## Inferring the stationary body thickness of a doped fin

**Problem.** Three silicon n-channel fins, gated on both sides, differ in body thickness $t$ alone. Boron doping is $N=$ 10¹⁸ cm$^{-3}$ and the temperature is 300 K. The data below were made for this exercise and rounded.

| Fin | $t_i$ (nm) | $V_i$ (mV) |
|---|---|---|
| 1 | 4.0 | 338.9 |
| 2 | 6.0 | 333.4 |
| 3 | 9.0 | 342.7 |

Independent standard errors are $\sigma_V=$ 0.1 mV and $\sigma_t=$ 0.05 nm. Find the oxide capacitance per gate area $C$, the confinement mass $m_z$, and the thickness $t_*$ at which the threshold $V_{\rm th}$ is stationary. Take $N$ and the permittivity $\epsilon_s$ as free of error, with $\epsilon_s/\epsilon_0=$ 11.7 (Ioffe Institute, 300 K).

**Model.** Let $q>0$, let $x$ run from the midplane, and let the conduction-band edge be $-q\phi(x)$. The acceptors are fully ionised, the body is fully depleted, and mobile charge is omitted. Poisson's equation $\phi''=qN/\epsilon_s$ with surface potential $\phi_s$ gives

$$\phi=\phi_s-\frac{qN}{2\epsilon_s}\left(\frac{t^2}{4}-x^2\right).$$

Each gate balances half the body charge, so $V_G=V_F+\phi_s+qNt/(2C)$, with $V_F$ independent of $t$.

Between infinite walls the unperturbed ground state is $\sqrt{2/t}\cos(\pi x/t)$. It has $\langle t^2/4-x^2\rangle=Bt^2$, where $B=\frac16+\frac1{2\pi^2}$. To first order in the potential,

$$E_1=\frac{\pi^2\hbar^2}{2m_zt^2}-q\phi_s+\frac{q^2NBt^2}{2\epsilon_s}.$$

Threshold is defined by a fixed $E_1$ relative to the source Fermi level. Eliminating $\phi_s$ gives

$$V_{\rm th}=V_0+at+\frac{k t^2}{2}+\frac{b}{t^2},$$

$$a=\frac{qN}{2C},\qquad k=\frac{qNB}{\epsilon_s},\qquad b=\frac{\pi^2\hbar^2}{2qm_z}.$$

Setting the derivative to zero yields

$$\frac{qN}{2C}+\frac{qNt_*}{\epsilon_s}\left[\frac16+\frac1{2\pi^2}\right]=\frac{\pi^2\hbar^2}{qm_zt_*^3}.$$

For positive parameters the left side rises from a positive value, while the right side falls from infinity to zero. There is thus one positive solution. It is a minimum, because $V_{\rm th}''=k+6b/t^4>0$.

**Inversion.** Put $y_i=V_i-kt_i^2/2$, $s_{ij}=(y_j-y_i)/(t_j-t_i)$ and $h_{ij}=(t_i+t_j)/(t_i^2t_j^2)$. Then $s_{ij}=a-bh_{ij}$, so $V_0$ drops out and

$$b=\frac{s_{23}-s_{12}}{D},\qquad a=s_{23}+bh_{23},\qquad D=h_{12}-h_{23}.$$

The data give $a=$ 2.69 mV/nm and $b=$ 410 mV nm$^2$.

The plot below shows $V_{\rm th}(t)$ with these values of $a$ and $b$, at fixed $N=$ 10¹⁸ cm$^{-3}$ and $\epsilon_s/\epsilon_0=$ 11.7; the curve passes through all three data points because three parameters were solved from them. Its minimum, at $t_*=$ 5.64 nm, lies between fins 1 and 2, with the confinement term $b/t^2$ raising the threshold on the thin side and the terms in $a$ and $k$ raising it on the thick side.

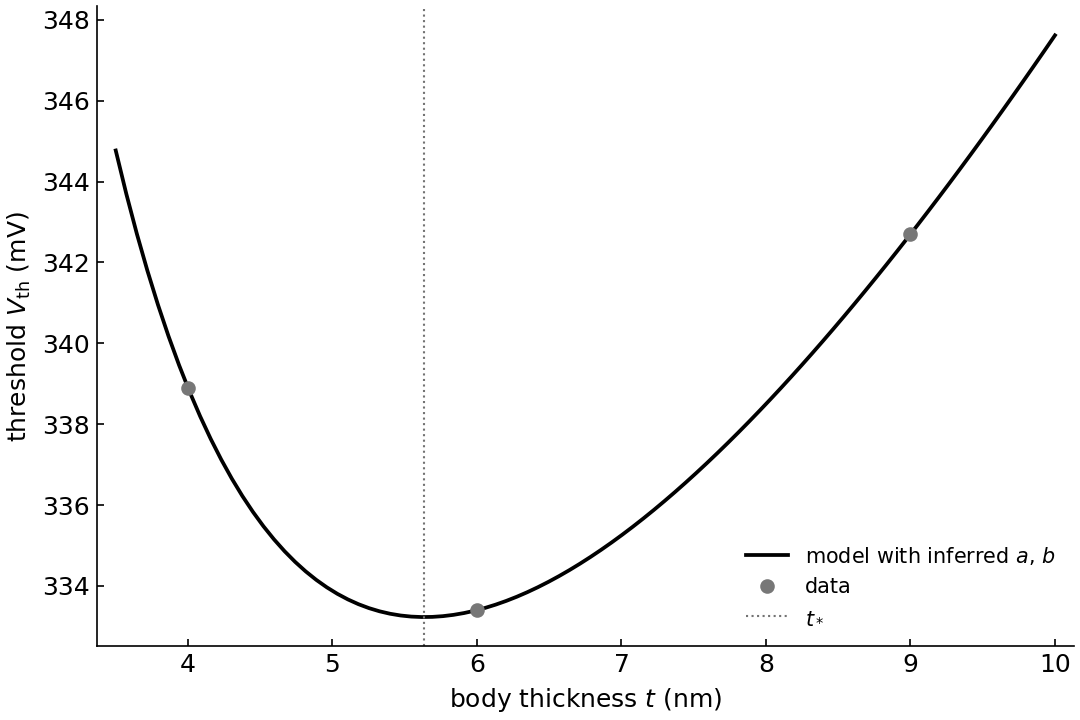

**Errors.** Differentiating $V_i=V_{\rm th}(t_i)$ with respect to data and parameters gives

$$\delta V_0+t_i\,\delta a+\frac{\delta b}{t_i^2}=e_i,\qquad e_i=\delta V_i-V_{\rm th}'(t_i)\,\delta t_i.$$

This is the linear system already solved, with $e_i$ in place of $y_i$. Hence $\delta b=\sum_i\beta_ie_i$ and $\delta a=\sum_i\alpha_ie_i$, where

$$\beta_1=\frac1{D(t_2-t_1)},\quad \beta_3=\frac1{D(t_3-t_2)},\quad \beta_2=-\beta_1-\beta_3,$$

$$\alpha_i=h_{23}\beta_i+\frac{\delta_{i3}-\delta_{i2}}{t_3-t_2}.$$

Differentiating the stationarity condition gives $\delta t_*=\sum_i\tau_ie_i$, with

$$\tau_i=\frac{2\beta_i/t_*^3-\alpha_i}{k+6b/t_*^4}.$$

The shared $e_i$ carry the correlation between $a$ and $b$ into $t_*$. With $\sigma_i^2=\sigma_V^2+[V_{\rm th}'(t_i)\sigma_t]^2$,

$$\sigma_C=\frac Ca\sqrt{\sum_i\alpha_i^2\sigma_i^2},\quad \sigma_m=\frac{m_z}b\sqrt{\sum_i\beta_i^2\sigma_i^2},\quad \sigma_*=\sqrt{\sum_i\tau_i^2\sigma_i^2}.$$

**Answer.** With $m_e$ the free-electron mass, the inferred values and standard errors are:

| Quantity | Value | Standard error |
|---|---|---|
| $C$ (F/m$^2$) | 0.0298 | 0.0019 |
| $m_z/m_e$ | 0.917 | 0.047 |
| $t_*$ (nm) | 5.64 | 0.043 |